# Why Correlation Drops Out Between Two Opposite Swings

A crystal structure refinement gives the mean position of each atom and its mean-square displacement, but not how neighbouring atoms move together. For a bond whose atoms swing sideways, that missing correlation changes the mean length. It cancels, however, when a pattern of motion is averaged with the pattern in which one atom's swing is reversed. The curves show such a pair for a model Si–O bond, in dark blue and yellow, with silicon at rest as a reference.

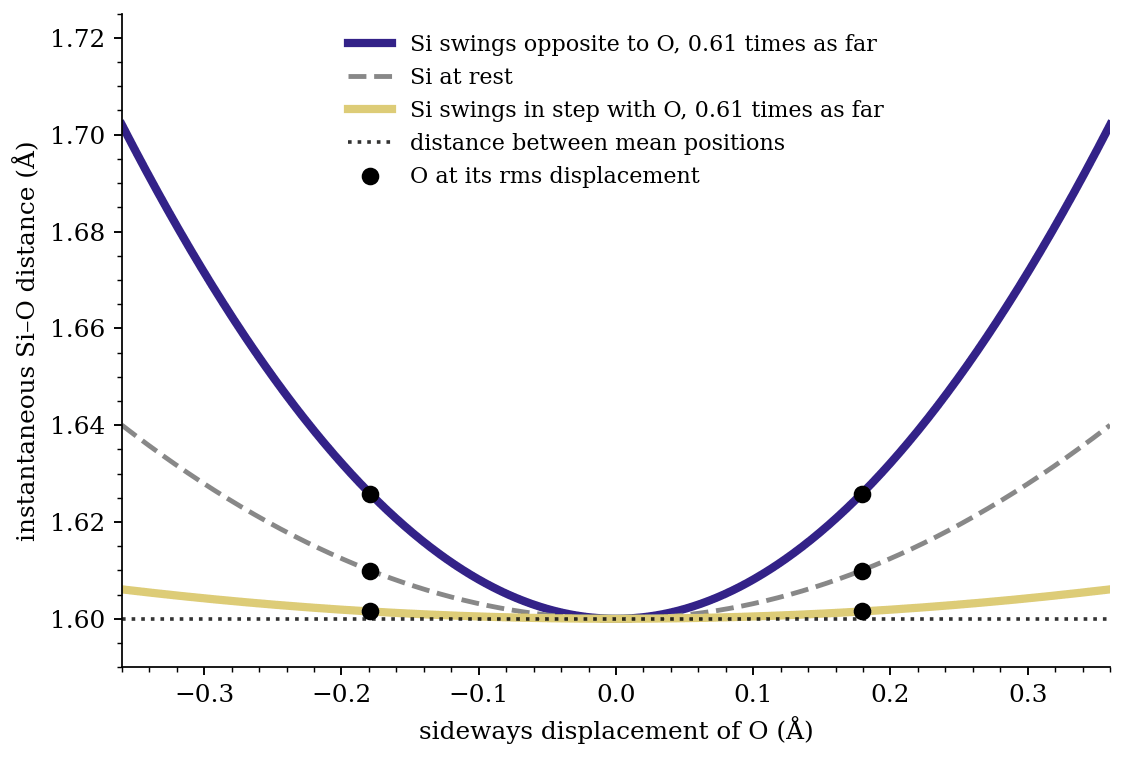

## Statement

Let $R$ be the distance between the mean positions, and let $\mathbf u_\mathrm{O}$ and $\mathbf u_\mathrm{Si}$ be the displacements perpendicular to the bond, each with zero mean. Their mean squares, summed over both transverse directions, are $S_\mathrm{O}$ and $S_\mathrm{Si}$. Motion along the bond is left out. The instantaneous distance is then

$$d=\sqrt{R^2+|\mathbf u_\mathrm{O}-\mathbf u_\mathrm{Si}|^2},$$

and $\Delta=\langle d\rangle-R$ is the amount by which $R$ falls short of the mean bond length.

Now reverse $\mathbf u_\mathrm{Si}$ at every instant, and call the new distance $d'$ and the new shortening $\Delta'$. **To leading order in the displacements, the mean of $\Delta$ and $\Delta'$ is the shortening for uncorrelated atoms.**

## Proof

By the parallelogram law,

$$d^2+d'^2=2R^2+2|\mathbf u_\mathrm{O}|^2+2|\mathbf u_\mathrm{Si}|^2. \qquad (1)$$

This is exact, and the product $\mathbf u_\mathrm{O}\cdot\mathbf u_\mathrm{Si}$ has already gone. For small displacements $d^2\approx R^2+2R(d-R)$, and likewise for $d'$. Inserting both and averaging gives

$$\frac{\Delta+\Delta'}{2}\approx\frac{S_\mathrm{O}+S_\mathrm{Si}}{2R}. \qquad (2)$$

If the atoms are uncorrelated, $\langle\mathbf u_\mathrm{O}\cdot\mathbf u_\mathrm{Si}\rangle=0$. Reversal then leaves the mean-square relative displacement unchanged, so $\Delta=\Delta'$ at this order, and each equals the right-hand side of (2). ∎

Since neither shortening can be negative, (2) also sets a ceiling: no correlation can give more than twice the uncorrelated value. The ceiling is reached only if the reversed pattern has no shortening at all, which requires the two atoms to move identically. Here silicon moves only 0.61 times as far as oxygen. That is why the yellow curve still bends upwards, and why the dark blue one stays below the ceiling at the black dots.

## Test at the dots

The model has $R=1.60$ Å, $S_\mathrm{O}=0.032$ Å² and $S_\mathrm{Si}=0.012$ Å², rough values for a quartz-type silica rather than for one sample. Equation (2) predicts

$$\frac{0.032+0.012}{2\times1.60}=0.01375\ \text{Å}.$$

The dots mark oxygen at its root-mean-square displacement. Because each curve rises nearly as the square of the displacement, the height of a dot above the dotted line is, to leading order, the average $\Delta$ for that pattern. Take the dark blue and yellow dots on the right, read their two heights above the dotted line, and halve the sum. The result should agree with the prediction to within the reading error, although neither curve represents uncorrelated motion.

## Test at the edge

At a displacement of 0.36 Å, about twice the root-mean-square value, the small-displacement step is under more strain. The dark blue and yellow curves end near 1.702 and 1.606 Å, so their rises add up to 0.108 Å. The leading-order rule, applied to this single displacement, asks for

$$\frac{(1+0.012/0.032)\times0.36^2}{1.60}=0.111\ \text{Å}.$$

The shortfall of 0.003 Å comes from the square root, which grows more slowly than its leading parabola. The exact identity (1) has no such defect. Its left side is $1.702^2+1.606^2=5.476$ Å², and its right side is $2\times1.60^2+2\times1.375\times0.36^2=5.476$ Å². The cancellation of the correlation is therefore exact for squared distances and approximate for the distances themselves.

## What the dashed curve adds

With silicon at rest, only $S_\mathrm{O}/(2R)$ remains. The midpoint just constructed must therefore lie above the dashed curve's dot by

$$\frac{S_\mathrm{Si}}{2R}=\frac{0.012}{3.20}\approx0.004\ \text{Å}.$$

Now step down from the same dot by the same amount. This lower point also has a meaning: it belongs to oxygen *riding* on silicon, $\mathbf u_\mathrm{O}=\mathbf u_\mathrm{Si}+\mathbf w$ with $\mathbf w$ independent of $\mathbf u_\mathrm{Si}$. In that case the mean-square relative displacement is $\langle|\mathbf w|^2\rangle=S_\mathrm{O}-S_\mathrm{Si}$.

Two common assumptions for correcting bond lengths, independent atoms and riding, thus sit symmetrically about the result for a silicon atom at rest. Silicon's own motion enters both with the same size and opposite sign. The choice between them shifts the corrected bond length by $S_\mathrm{Si}/R=0.0075$ Å, and the separate mean squares cannot make that choice. In a framework, where each oxygen is pulled by two silicon atoms, neither assumption is guaranteed.